**Blaze and worst-case order splitting of a digital mirror array: comments in the margin**

The lines under comment:

"Square mirrors of pitch p are tilted by θ about a pixel diagonal and lit so that the specular beam leaves along the array normal. The array is blazed when nλ = (p/√2) sin 2θ with n = 1, 2, 3, … Halfway between two blazes, four orders are equal, and each carries at most (4/π²)² of the power that a gapless blazed array sends out."

**Premises and conventions**

(a) The array is infinite, and all mirrors have the same tilt, with 0 < θ < 45°. The x and y axes run along the pixel edges, and z is the array normal on the lit side. The mirror centres are the points (jp, lp, 0) with integers j and l.

(b) Light is a scalar monochromatic wave, with phase exp(i k·r − iωt) and k = 2π/λ. The incident wave is plane and has amplitude 1. Each mirror is flat and reflects with amplitude 1. A phase shift common to all mirrors is dropped.

(c) Flat cut: the plane wave reflected by a mirror is continued to the plane z = 0 and kept there inside a square of side w = ap, with 0 < a ≤ 1, centred on that mirror. Outside these squares the field on z = 0 is zero. An array with a = 1 is called gapless.

**Comment 1. On "lit so that the specular beam leaves along the array normal"**

This phrase fixes the incident direction. Tilting about the diagonal (1, −1, 0) turns the mirror normal from z to

N = (sin θ/√2, sin θ/√2, cos θ).

A mirror reverses the component of the wavevector along N and keeps the rest. Reflection is its own inverse, so the incident wavevector follows by reflecting the outgoing one, which is k(0, 0, 1):

k_in = k[(0, 0, 1) − 2 cos θ N].

Its x and y components are both −2k sin θ cos θ/√2, and its z component is k(1 − 2 cos² θ). Hence

k_in = k(−sin 2θ/√2, −sin 2θ/√2, −cos 2θ).

The beam arrives at the angle 2θ from the array normal, in the plane perpendicular to the tilt axis. The two equal transverse components are the source of the √2 in the blaze condition.

**Comment 2. On the field that the mirrors leave behind**

At its centre, mirror (j, l) receives the phase k_in·(jp, lp, 0). Its reflected wave travels along z, so that wave has one and the same phase all over the plane z = 0. Inside the square of mirror (j, l) the field is therefore the constant

u = exp[−2πiν(j + l)], with ν = p sin 2θ/(√2 λ).

The tilt has disappeared from the inside of each cell and survives in the phase step −2πν from one cell to the next. The number ν, which need not be an integer, governs everything below.

**Comment 3. On why the length is p/√2 and not p√2**

The phase in Comment 2 depends on j + l alone. Mirrors with equal j + l form a row parallel to the tilt axis. The projection of a centre on the direction (1, 1, 0)/√2 is (j + l)p/√2, so neighbouring rows are p/√2 apart. The length p√2 is the diagonal of one cell, which spans two such row spacings.

**Comment 4. On which orders exist**

The field is a product g(x)g(y), where g equals exp(−2πiνj) for |x − jp| < w/2 and zero in the gaps. A shift by p gives

g(x + p) = exp(−2πiν) g(x).

Hence g(x) exp(2πiνx/p) has period p and can be expanded in a Fourier series:

g(x) = Σ c_m exp[2πi(m − ν)x/p], summed over all integers m.

The two-dimensional field is then a sum over pairs (m, n) with amplitudes c_m c_n. Each term continues above the array as a plane wave. Dividing its transverse wavevector by k gives the direction cosines

α = (m − ν)λ/p, β = (n − ν)λ/p, γ = √(1 − α² − β²).

An order propagates if α² + β² < 1. Orders with m = n lie in the plane of incidence, since they have α = β. Orders with m ≠ n lie outside it. A treatment as a line grating with row spacing p/√2 finds the first kind and misses the second.

**Comment 5. On the amplitude of an order**

The Fourier coefficient is an integral over the one cell at j = 0, where g = 1:

c_m = (1/p) ∫ exp[−2πi(m − ν)x/p] dx, from x = −w/2 to w/2.

The odd part of the integrand cancels, and the cosine gives

c_m = sin[π(m − ν)a]/[π(m − ν)].

For m = ν the value is the limit a. The strength of order (m, n) is defined as S(m, n) = c_m² c_n².

**Comment 6. On the blaze condition**

Blaze means that an order leaves in the specular direction, here α = β = 0. By Comment 4 this requires m = ν and n = ν. So ν must be an integer, and the order has two equal indices (n, n). Writing out ν = n gives

nλ = (p/√2) sin 2θ.

The condition does not contain a, so gaps leave the blaze wavelengths in place. In the picture of Comment 2, the phase step is then a whole multiple of 2π and all cells are in phase.

For a = 1 the field on z = 0 is uniform. Comment 5 agrees: c_n = 1, while every other c_m contains the sine of a nonzero multiple of π and vanishes. The gapless blazed array thus sends all its light into (n, n). With gaps, S(n, n) = a⁴.

**Comment 7. On what "carries" means**

For a scalar wave the time-averaged flux along z is proportional to Im(u* ∂u/∂z). Averaged over a cell, the cross terms between different orders vanish, because they contain exp(2πiMx/p) or exp(2πiMy/p) with a nonzero integer M. A propagating order contributes kγS(m, n). An order with imaginary γ contributes nothing.

For a gapless blazed array the one order has γ = 1 and S = 1. Taking its flux as the unit, the power of a propagating order is

P(m, n) = γ S(m, n) ≤ S(m, n).

All fractions of power below are in this unit.

**Comment 8. On "four equal orders"**

Halfway between two blazes means ν = n + 1/2. Two integers are then equally near to ν, namely n and n + 1, at the distance 1/2. The amplitude in Comment 5 is even in m − ν, so both have

c = (2/π) sin(πa/2).

Each axis offers these two choices, which makes four orders: (n, n), (n + 1, n), (n, n + 1) and (n + 1, n + 1). Their strengths are equal:

S = (16/π⁴) sin⁴(πa/2).

Their directions have α = ±λ/(2p) and β = ±λ/(2p), with all four sign combinations. They stand at the corners of a square around the normal, and no order points along the normal itself. All four have γ² = 1 − λ²/(2p²), so their powers are equal too. They do propagate: ν ≥ 1/2 gives λ ≤ √2 p sin 2θ < √2 p, and therefore γ² > 0.

A picture confirms the result. The phase factor of cell (j, l) is exp[−2πi(n + 1/2)(j + l)] = (−1)^(j+l), so the field is a checkerboard of plus and minus signs. Its average is zero, hence no light along the normal. For a = 1 each axis carries a square wave of period 2p, whose two lowest harmonics exp(±πix/p) have the amplitude 2/π. The product of two such amplitudes, squared, is 16/π⁴.

**Comment 9. On "at most"**

As a grows from 0 to 1, the angle πa/2 grows from 0 to π/2 and its sine rises. The strength of each of the four orders therefore peaks at a = 1. With P ≤ S from Comment 7,

P ≤ 16/π⁴ = (4/π²)² = 16.4 percent.

The factor 4/π² belongs to one axis. It enters squared because the light is split along x and along y at once.

For a = 1 the four strengths add up to 64/π⁴, or 65.7 percent. The mean square of the field on z = 0 is then 1, and by Parseval's theorem it equals the sum of all S(m, n). The remaining 34.3 percent of this sum belongs to orders farther from the normal.

**Comment 10. On "worst case"**

That halfway is the worst place needs a proof. Take a = 1. Because m is an integer, sin²[π(m − ν)] = sin²(πν) for every m, and so

c_m² = sin²(πν)/[π²(m − ν)²].

For non-integer ν the numerator is common to all orders, so the strongest order has both indices at the integer nearest to ν. Let f be the distance from ν to that integer, with 0 ≤ f ≤ 1/2. Then

S_max = [sin(πf)/(πf)]⁴, with the value 1 at f = 0.

The function sin t/t has the derivative (t cos t − sin t)/t². Its numerator vanishes at t = 0 and has the derivative −t sin t, which is negative for 0 < t < π. So sin t/t falls on this interval, and S_max falls as f grows. Its smallest value lies at f = 1/2 and equals 16/π⁴.

The same number is thus a ceiling in one sense and a floor in another. At the halfway point, gaps can push an order below it but not above it. For a gapless array at any wavelength, the strongest order has at least this strength.

**Comment 11. On "halfway" as a wavelength**

Halfway refers to ν, and ν is proportional to 1/λ. If λ_n and λ_(n+1) are neighbouring blaze wavelengths, the worst wavelength is

λ_h = p sin 2θ/[√2 (n + 1/2)] = 2/(1/λ_n + 1/λ_(n+1)).

This is the harmonic mean. It lies below the arithmetic mean, because (2n + 1)² = 4n(n + 1) + 1 exceeds 4n(n + 1).

**Comment 12. On where the equality comes from**

The equality of the four orders rests on the flat cut in premise (c). To see this, replace that premise by another one: the amplitude of an order with wavevector K is proportional to the integral of exp[i(k_in − K)·r] over the tilted mirror itself, with a prefactor common to the four orders. Let the mirror have side p. The tilt turns its edge directions from x and y into

e₁ = (cos²(θ/2), −sin²(θ/2), −sin θ/√2),
e₂ = (−sin²(θ/2), cos²(θ/2), −sin θ/√2).

By Comment 1, k_in differs from k(0, 0, 1) by a multiple of N, which is perpendicular to both edges. With K = k(α, β, γ), the phase difference across the mirror along e₁, in units of 2π, is

A₁ = (p/λ)[α cos²(θ/2) − β sin²(θ/2) + (1 − γ) sin θ/√2].

A₂ follows by exchanging α and β. The integral divided by the mirror area has the squared modulus

T = [sin(πA₁)/(πA₁)]² [sin(πA₂)/(πA₂)]².

Now insert the halfway directions, and write η = (p/λ)(1 − γ) sin θ/√2.

- Orders in the plane of incidence, α = β = ±λ/(2p): A₁ = A₂ = ±(1/2) cos θ + η.
- Orders outside it, α = −β = ±λ/(2p): A₁ = ±1/2 + η and A₂ = ∓1/2 + η.

The foreshortening factor cos θ enters the first pair and not the second, so the four values of T are no longer all equal. When θ tends to 0 at fixed ν, the ratio λ/p = sin 2θ/(√2 ν) tends to 0 as well. Then 1 − γ, which is of second order in λ/p, makes η vanish, and cos θ tends to 1. All four values return to 16/π⁴. The equality is thus the small-tilt limit of the tilted-mirror integral.

**Numerical illustration**

Take a gapless model array with a pitch of 10.8 µm and a tilt of 12°, lit at 405 nm. The incident beam arrives at 24° from the normal. The governing number is

ν = p sin 2θ/(√2 λ) = 7.669.

The array is neither blazed nor exactly halfway. The neighbouring special wavelengths are:

- blaze n = 7: 443.7 nm
- halfway, ν = 7 + 1/2: 414.2 nm
- blaze n = 8: 388.3 nm

The working wavelength lies between the last two, so (8, 8) is the strongest order. Comments 4 and 5 with a = 1 give:

Order (8, 8): 1.00 degrees from the normal, strength 47.4 percent
Orders (8, 7) and (7, 8): 1.60 degrees, strength 11.6 percent each
Order (7, 7): 2.03 degrees, strength 2.82 percent
Sum of the four: 73.3 percent

The smallest γ among them, that of (7, 7), is 0.99937, so to the figures shown for (8, 8) its power is also 47.4 percent.

At this wavelength, and with the incident beam kept at 2θ, sin 2θ = √2 νλ/p gives the tilt for any chosen ν. The blaze n = 8 needs 12.55°, and the halfway point lies at 11.72°. A tilt lower by 0.28° therefore brings the array to the worst case, where the strongest strength drops from 47.4 to 16.4 percent.

Order (8, 8) is the strongest above the halfway tilt and order (7, 7) below it, while at that tilt both equal the two mixed orders at 16.4 percent. The curves give the flat-cut strengths against θ for the gapless array with a pitch of 10.8 µm at 405 nm, with the incident beam kept at 2θ. The strongest order never falls below the halfway value, and the mixed orders never rise above it.

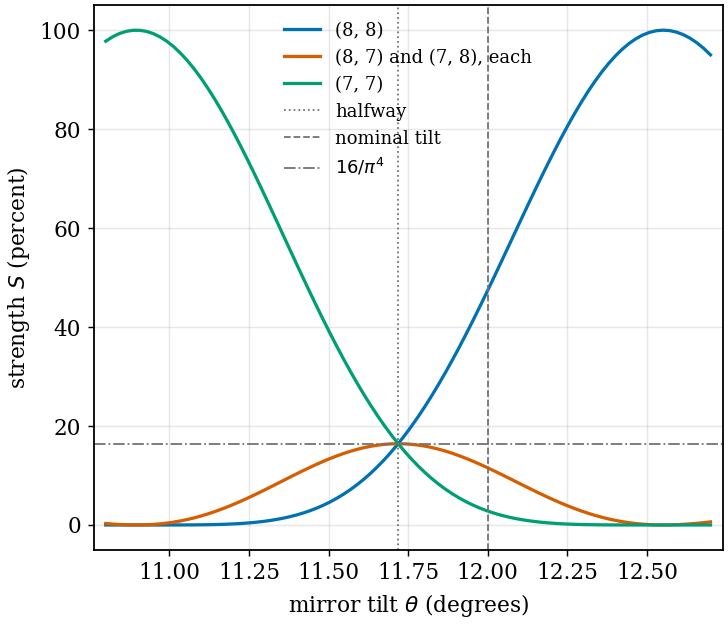

At the nominal tilt and the halfway wavelength of 414.2 nm, the tilted-mirror integral of Comment 12 makes order (7, 7) stronger than order (8, 7) by the factor 1.10, where the flat cut gives 1.